Suppose a one-dimensional model crystal must keep its electrons within a prescribed length, and the strength $V_0$ of its potential is yours to set. Let $\lambda$ be the root-mean-square width of the Wannier function of the filled band. For independent electrons in a local potential, the dipole strengths, each weighted by its excitation energy, add up to $\hbar^2/2m$ per electron. Their unweighted sum is $\lambda^2$. Since no excitation costs less than the direct gap $E_{\rm gap}$,

$$\lambda^2\le\frac{\hbar^2}{2mE_{\rm gap}} .$$

A required length thus becomes a required gap, which a band calculation can check. The figure does this for spinless electrons filling the lowest band.

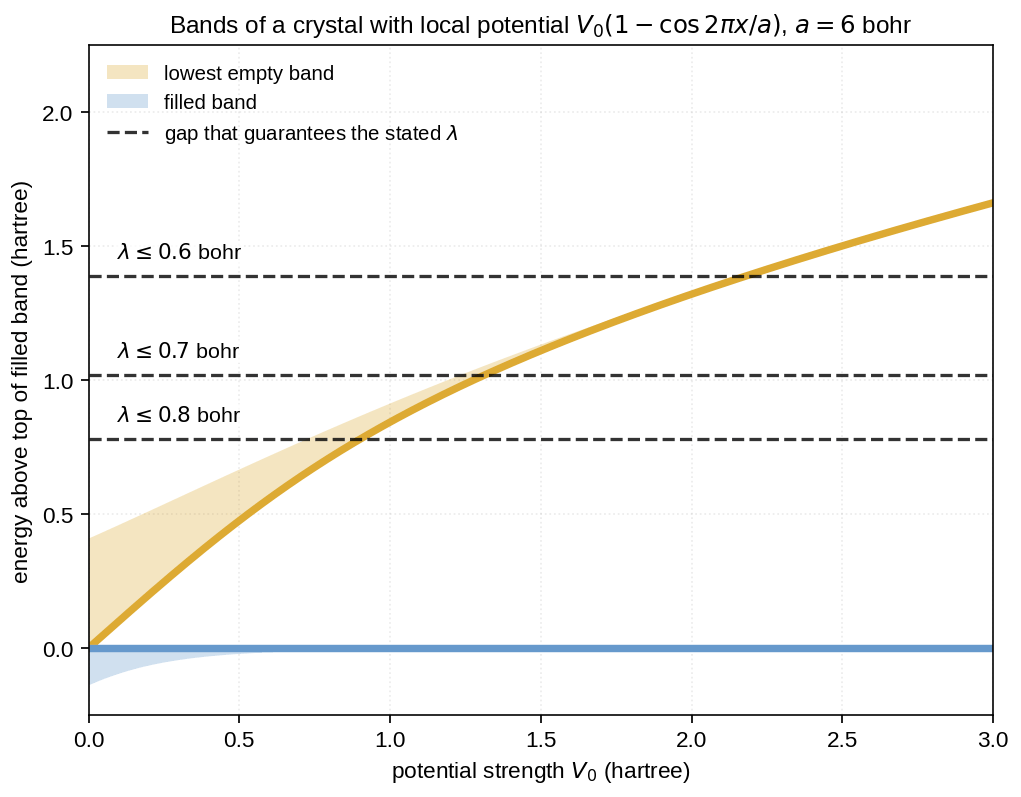

Take $\lambda\le0.7$ bohr as the specification. Follow its dashed line to the heavy yellow curve, the lower edge of the empty band, and read $V_0$ below the crossing. That is the smallest strength for which the gap guarantees the specification. The line enters the pale yellow region somewhat earlier, but there some excitations still lie below the required energy. If the strength can be set only to within 10%, divide your reading by 0.9 to obtain the nominal value.

Now price a tighter specification. Going from the 0.8 to the 0.7 crossing costs about 0.4 hartree of potential strength; going on to 0.6 costs about 0.9 hartree, roughly twice as much for the same 0.1 bohr. Two effects combine. The required gap grows as $\lambda^{-2}$, so the dashed lines spread apart, while the yellow curve flattens. In deep wells the gap approaches an oscillator spacing, which grows only as $\sqrt{V_0}$.

Little of this strength is wasted on caution. At $V_0=1$ hartree the gap guarantees 0.77 bohr, and the Wannier function itself has $\lambda=0.75$ bohr.

The way in which the gap is opened matters, however. Keep $V_0=1$ hartree and add to each cell an attractive nonlocal projector, $-0.6$ hartree times $|\beta\rangle\langle\beta|$, with $\beta$ a normalized Gaussian $\propto e^{-x^2/2s^2}$ centred in the well and $s=1$ bohr. The gap rises to 1.44 hartree. Find that height on the vertical axis: it clears even the top dashed line. Yet $\lambda$ is still 0.74 bohr, which fails the 0.7 specification too. The projector resembles the Wannier function, so it lowers the energy of the filled band while hardly reshaping its electrons. It also adds a term to the sum rule, and the dashed lines no longer apply. To meet a length specification with this chart, buy the gap with the local potential.